The first-order Mott line in dynamical mean-field theory

1. Model and premises

Take the single-band Hubbard model with repulsion U and one electron per site, on the Bethe lattice of infinite coordination. The density of states per spin is

ρ(ε) = (2/(πD²)) √(D² − ε²), so ρ(0) = 2/(πD),

with D the half bandwidth. The solutions considered are paramagnetic. The free energy f, energy e and entropy s are per site, d = ⟨n↑n↓⟩ is the double occupancy, and k is Boltzmann's constant. The labels M and I mark metal and insulator, and ΔX = X_M − X_I for any quantity X. Write L = ln 2.

P1. Dynamical mean-field theory (DMFT). The lattice is replaced by one impurity site with the local term U n↑n↓ − (U/2)(n − 1), where n = n↑ + n↓. The site is coupled to a bath through a hybridisation function with values Λ_n at the fermionic Matsubara frequencies. The free energy of a solution is the stationary value of

F[Λ] = f_imp[Λ] − (4kT/D²) Σ_n Λ_n².  (1)

Here f_imp is the free energy of impurity plus bath, less that of the bare bath. Its derivative is ∂f_imp/∂Λ_n = 2kT G_n, with G_n the impurity Green function per spin. Stationarity of (1) therefore gives Λ_n = (D²/4) G_n, the self-consistency condition of this lattice.

P2. Two branches. At T = 0 a metallic solution exists for U < Uc2 and an insulating one for U > Uc1, with Uc1 < Uc2. Throughout this coexistence interval d_M > d_I. Each branch is differentiable in U and T where it exists. The lower limit Uc1(T) of the insulator is continuous in T. Without an argument, Uc1 and Uc2 denote the values at T = 0.

P3. Merging. At T = 0 the quasiparticle weight Z of the metal goes to zero at Uc2, and the metal there joins the insulator. Near this point the functional, made stationary in all variables except Z, has a Taylor expansion in Z and U − Uc2, and equals e_I at Z = 0. The coefficient of Z has a simple zero at Uc2, and the coefficient of Z² is positive. The metal is the local minimum at Z > 0.

P4. Insulator. Its charge gap stays finite at Uc2. The temperature is far below this gap, and thermal charge excitations are omitted. Each site carries a free spin 1/2.

P5. Metal. It is a Fermi liquid with a local self-energy, and θ = kT/(ZD) ≪ 1. At fixed Z its thermal free energy is that of free quasiparticles.

P2 to P5 are premises about the solutions of (1). The aim is to deduce from them the line Uc(T) on which f_M = f_I.

2. Derivatives along a branch

For a Hamiltonian H(U), the cyclic property of the trace gives

∂/∂U [−kT ln Tr exp(−H/kT)] = ⟨∂H/∂U⟩,

the thermal Hellmann–Feynman theorem. Apply it to the impurity at fixed Λ. Since ⟨n⟩ = 1,

∂f_imp/∂U = d − (⟨n⟩ − 1)/2 = d.

The second term of (1) has no explicit U. Along a branch Λ also changes with U, and this adds Σ_n (∂F/∂Λ_n)(∂Λ_n/∂U) to the derivative. That sum vanishes because F is stationary. Together with the definition of the entropy,

(∂f/∂U)_T = d,  (∂f/∂T)_U = −s.  (2)

The argument uses stationarity and does not require the lowest free energy. So (2) holds on each branch, stable or metastable. At T = 0 it reads ∂e/∂U = d.

3. Order of the branches at T = 0

Subtract (2) for the insulator from (2) for the metal: ∂Δe/∂U = Δd. By P3, Δe = 0 at Uc2. Integrate from U up to Uc2:

Δe(U) = −∫_U^Uc2 Δd(U′) dU′.  (3)

By P2 the integrand is positive. Hence

e_M < e_I for all Uc1 < U < Uc2.  (4)

The energies do not cross inside the coexistence interval, and the insulator has the higher energy throughout it. The ground state changes at the upper end:

Uc(0) = Uc2.

4. Energy difference near Uc2

Introduce the reduced variables

u = U/D,  u₂ = Uc2/D,  y = u₂ − u,  τ = kT/D.

The metallic side is y > 0. By P3 the energy at given Z, to second order in Z and y, is

[e(Z) − e_I]/D = −A y Z + (B/2) Z²,  B > 0.

The minimum lies at Z = Ay/B. It has to be at positive Z for y > 0, so A > 0. Define

ζ = A/B,  a = A²/B,  q = Z/ζ.

Then

[e(Z) − e_I]/D = −a y q + (a/2) q².  (5)

The ratio f/D depends on U, D and T through u and τ. So u₂, a and ζ are pure numbers, independent of D.

The minimum of (5) is at q = y. Insert this, and differentiate with respect to U to get Δd:

Z = ζy,  Δe = −(a/(2D)) (Uc2 − U)²,  Δd = a (Uc2 − U)/D.  (6)

These expressions satisfy (3). The energy gain of the metal is quadratic in the distance from Uc2, because Δd is linear in it. At Uc2 both Δe and Δd vanish, so the transition at T = 0 has no jump in the double occupancy.

5. Free-energy difference at T > 0

Insulator. A free spin 1/2 has two states. By P4,

s_I = kL,  f_I = e_I − kTL.

Metal. At low frequency the self-energy is U/2 + (1 − 1/Z)ω, with ω an energy measured from the chemical potential U/2. The lattice Green function of the band state ε is then 1/(ω/Z − ε), with its pole at ω = Zε. The band is narrowed by the factor Z, and the quasiparticle density of states per spin at the Fermi level is ρ(0)/Z. For θ ≪ 1 the Sommerfeld expansion, with two spin directions, gives

s_M = (π²/3) k²T · 2ρ(0)/Z = (4π/3) kθ.  (7)

Integrate −s_M over temperature at fixed Z. The thermal part of the free energy of the metal is

−(2π/3) D τ²/Z = −D gτ²/(2q),  with g = 4π/(3ζ).

Add this to (5) and subtract the thermal part −kTL of the insulator. In units of D,

ψ(q; y, τ) = −a y q + (a/2) q² + Lτ − gτ²/(2q).  (8)

By P3, Δf/D is the value of ψ at its local minimum in q. The condition ∂ψ/∂q = 0 reads

y = q + gτ²/(2a q²),  (9)

and the condition for a minimum is

∂²ψ/∂q² = a − gτ²/q³ > 0.  (10)

Since ψ is stationary in q, the derivatives (2) can be taken at fixed q. With ∂/∂u = −∂/∂y,

Δd = −∂ψ/∂y = a q,  Δs/k = −∂ψ/∂τ = σ − L,  (11)

where

σ = gτ/q = s_M/k

is the entropy of the metal in units of k. In terms of σ, equation (9) is

y = q + σ²/(2ag).  (12)

6. Slope of the line and the square-root law

The line is defined by Δf(Uc(T), T) = 0. Differentiate along it and use (2):

Δd · dUc/dT − Δs = 0.

This gives the Clausius–Clapeyron equation

dUc/dT = (s_M − s_I)/(d_M − d_I).  (13)

By (11) the denominator is positive. The numerator is negative as long as σ < L, that is, as long as the quasiparticles hold less entropy than the free spins. Then

dUc/dT < 0.

Heating favours the insulator, and the line moves from Uc2 into the coexistence region. Both d and s jump across it, so the transition at T > 0 is of first order. The latent heat absorbed per site on going from metal to insulator is

ℓ = −TΔs = kT (L − σ).  (14)

Let y_c(τ) be the value of y on the line. With (11), equation (13) becomes

dy_c/dτ = (L − σ)/(a q).  (15)

For τ → 0 try σ ≪ L and q ≈ y_c; both are checked below. Then y_c dy_c = (L/a) dτ. Section 3 gives the initial value y_c(0) = 0, and integration yields y_c ≈ y₀ with

y₀ = √(2Lτ/a).  (16)

In the original variables,

Uc2 − Uc(T) ≈ √(2 ln 2 · D kT/a)  for T → 0.  (17)

The same result follows from the first three terms of (8) at q = y. The energy gain of the metal, a y²/2, equals the entropy term of the spins, Lτ. A quadratic in y is balanced against a term linear in τ, which is the origin of the square root.

Check of the trial assumptions. With q ≈ y₀ ∝ √τ, the entropy σ = gτ/q is proportional to √τ. By (12) the relative difference (y_c − q)/y_c = σ²/(2ag y_c) is also proportional to √τ. Both vanish as τ → 0. So do Z = ζq and θ = 3σ/(4π). The line therefore stays within the range of P3 and P5, although the Fermi-liquid scale ZD itself goes to zero at Uc2.

The slope of (17) diverges as T^(−1/2), because Δd goes to zero while Δs tends to −k ln 2. In a diagram with U horizontal and T vertical, the line starts as the parabola

kT = a (Uc2 − U)²/(2D ln 2),

tangent to the U axis at Uc2.

7. The line in closed form

The function (8) can be treated without the trial assumptions. Eliminate y from it with (9). At a stationary point,

ψ = Lτ − (a/2) q² − gτ²/q.

Set ψ = 0, put τ = σq/g and divide by q:

Lσ/g − aq/2 − σ²/g = 0.

Solve for q. Then τ follows from τ = σq/g, and y_c from (12):

q = 2σ(L − σ)/(ag),
τ = 2σ²(L − σ)/(ag²),
y_c = σ(4L − 3σ)/(2ag).  (18)

This is the line, with the entropy of the metal as parameter.

Range of the parameter. With τ = σq/g, condition (10) reads agq > σ². By (18) this is 2(L − σ) > σ. So (18) describes a transition from a locally stable metal for

0 < σ < 2L/3.  (19)

In this range σ < L, and the slope dUc/dT is negative throughout.

Shape. Differentiate (18):

dy_c/dσ = (2L − 3σ)/(ag),  dτ/dσ = 2σ(2L − 3σ)/(ag²).

Both are positive in the range (19). Their ratio is dy_c/dτ = g/(2σ), so

dUc/dT = −kg/(2σ).  (20)

Inserting q from (18) into the Clausius–Clapeyron form (15) gives the same value. Since σ rises with T, the magnitude of the slope falls with T. Thus Uc(T) is decreasing and convex.

Next order at low temperature. With τ from (18), equation (16) becomes

y₀ = (2Lσ/(ag)) √(1 − σ/L) = 2Lσ/(ag) − σ²/(ag) + O(σ³).

Subtract this from y_c: y_c − y₀ = −σ²/(2ag) + O(σ³). To lowest order σ² = ag²τ/(2L). Hence

y_c = √(2Lτ/a) − gτ/(4L) + O(τ^(3/2)).  (21)

The entropy of the metal moves the line back towards Uc2.

Terms of third order in y and q were left out of (5). On the line they are of order τ^(3/2). Because |∂ψ/∂y| = aq is of order τ^(1/2), they shift y_c at order τ. So the square-root term of (21) is fixed by a and is unchanged by such terms. The linear term and the closed form (18) are results of the second-order energy (5).

8. Position within the coexistence region

Upper boundary. At fixed τ the right side of (9) has a minimum as a function of q. Its derivative 1 − gτ²/(aq³) vanishes at q_s = (gτ²/a)^(1/3), where the second term of (9) equals q_s/2. The minimum value is

y_s = (3/2) (gτ²/a)^(1/3).  (22)

For y < y_s, equation (9) has no root with q > 0, and (8) has no metallic solution. For y > y_s it has two, and the larger one, q > q_s, satisfies (10). So U_s(T) = Uc2 − D y_s is the spinodal of the metal, its limit of metastability. There θ = τ/(ζq_s) ∝ τ^(1/3), so P5 is met as τ → 0.

In the range (19) the point on the line has q > q_s, and therefore y_c > y_s. At low temperature y_s ∝ τ^(2/3) and y_c ∝ τ^(1/2), so y_s/y_c ∝ τ^(1/6) → 0. The transition line leaves Uc2 faster than the spinodal does.

Lower boundary. As T → 0, Uc(T) tends to Uc2, while Uc1(T) tends to the smaller value Uc1 by P2. For sufficiently small T > 0, therefore,

Uc1(T) < Uc(T) < U_s(T) < Uc2.  (23)

Along the metallic branch ∂ψ/∂y = −aq < 0, so Δf changes sign once at a given temperature. Between Uc1(T) and Uc(T) the metal has the lower free energy. Between Uc(T) and U_s(T) the insulator has the lower free energy, and the metal is metastable.

9. Pressure as the control variable

P6. Hydrostatic pressure P leaves U fixed and widens the band as D = D₀ exp(bP), with b > 0. The Gibbs energy per site of each branch is f(U, D(P), T) plus a function of P and T that is common to both branches.

The common part drops out of the difference, so the line is still Δf = 0. At T = 0 it lies where U/D = u₂, at the pressure

P₀ = (1/b) ln[U/(u₂D₀)].

At T > 0 the bandwidth on the line is D = U/(u₂ − y_c). With τ and y_c from (18),

kT = Uτ/(u₂ − y_c),  P_c − P₀ = (1/b) ln[u₂/(u₂ − y_c)].  (24)

For T → 0 the logarithm tends to y_c/u₂, and τ tends to u₂kT/U. Then (16) gives

P_c − P₀ ≈ (1/b) √(2 ln 2 · kT/(a u₂ U)).  (25)

The jump of the volume per site is Δv = ∂Δf/∂P = bD ∂Δf/∂D. Since Δf is D times a function of U/D and kT/D, the chain rule and (2) give

D ∂Δf/∂D = Δf − UΔd + TΔs.

On the line Δf = 0, so

Δv = −b (UΔd + ℓ) < 0.  (26)

The metal has the smaller volume. Differentiating Δf = 0 along the line in the (P, T) plane gives Δv dP_c − Δs dT = 0, or

dP_c/dT = Δs/Δv > 0.  (27)

At a fixed pressure slightly above P₀ the system is a metal at T = 0 and turns into an insulator on heating.

10. Numerical illustration

Take a model of a molecular conductor under hydrostatic pressure, as a stand-in for a salt of the kind of κ-(BEDT-TTF)₂Cu[N(CN)₂]Cl. One site represents a molecular dimer with one carrier. The model is defined by P1 to P6 and the free-energy difference (8). All its parameters are assumed, and the results belong to the model and not to the salt.

Assumed energies and pressure coefficient: U = 0.32 eV, D₀ = 0.1 eV, b = 0.5 GPa⁻¹.
Assumed expansion parameters: u₂ = 3, a = 0.06, ζ = 0.3.
The insulator is assumed to persist down to U/D = 2.4 at the temperatures used.

These give g = 14.0 and P₀ = 129 MPa. The range (19) corresponds to T < 12.0 K.

For each T, solve the first equation of (24) for σ. Then (18) gives y_c and Z = ζq, and the second equation of (24) gives the pressure. The last column is the square-root law (25).

T (K) | σ | Uc/D | Z | P_c − P₀ (MPa) | law (25) (MPa)
0.5 | 0.0601 | 2.91 | 0.0273 | 63.0 | 64.4
2 | 0.125 | 2.82 | 0.0509 | 123 | 129
8 | 0.288 | 2.67 | 0.0836 | 232 | 258

Each fourfold rise in T roughly doubles P_c − P₀. The ratio of the result (24) to the law (25) is 0.900, 0.955 and 0.978 in order of falling temperature, and so approaches 1. In all three rows Z and θ are below 1/10, and Uc/D lies above the assumed limit of the insulator.

At T = 8 K the transition is at P_c = 361 MPa, with θ = 0.0688. By (11) the double occupancy jumps by Δd = 0.0167 and the entropy by Δs = −0.405 k. The latent heat (14) is 26.9 J per mole of dimers. By (26) the metal is smaller by 0.451 Å³ per dimer, and (27) gives the slope dP_c/dT = 12.4 MPa/K. On lowering the pressure at this temperature, the metal remains a local minimum down to the spinodal (22), at 339 MPa, which is 22 MPa below the first-order line.

The strip of metastable metal between the first-order line (24) and the spinodal (22) opens as the line rises steeply from P₀, and closes again at T = 12.0 K, where the range (19) ends. Both are plotted as pressure against temperature for the assumed parameters above, with the metal stable above the line and the insulator below it. The square-root law (25) follows the line at low temperature and lies increasingly above it as the entropy of the metal grows.

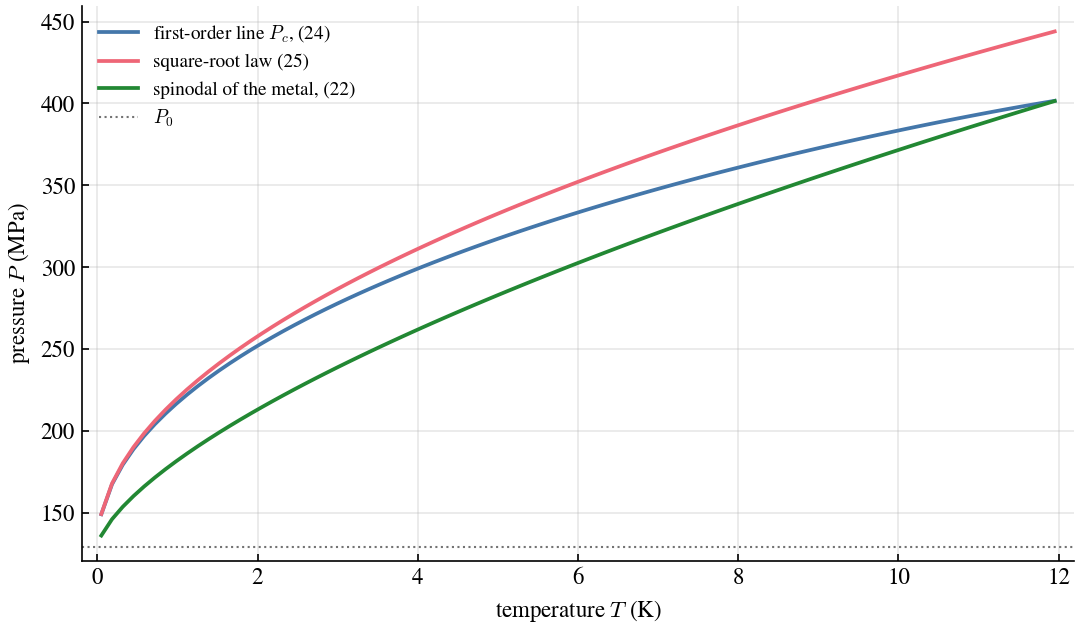

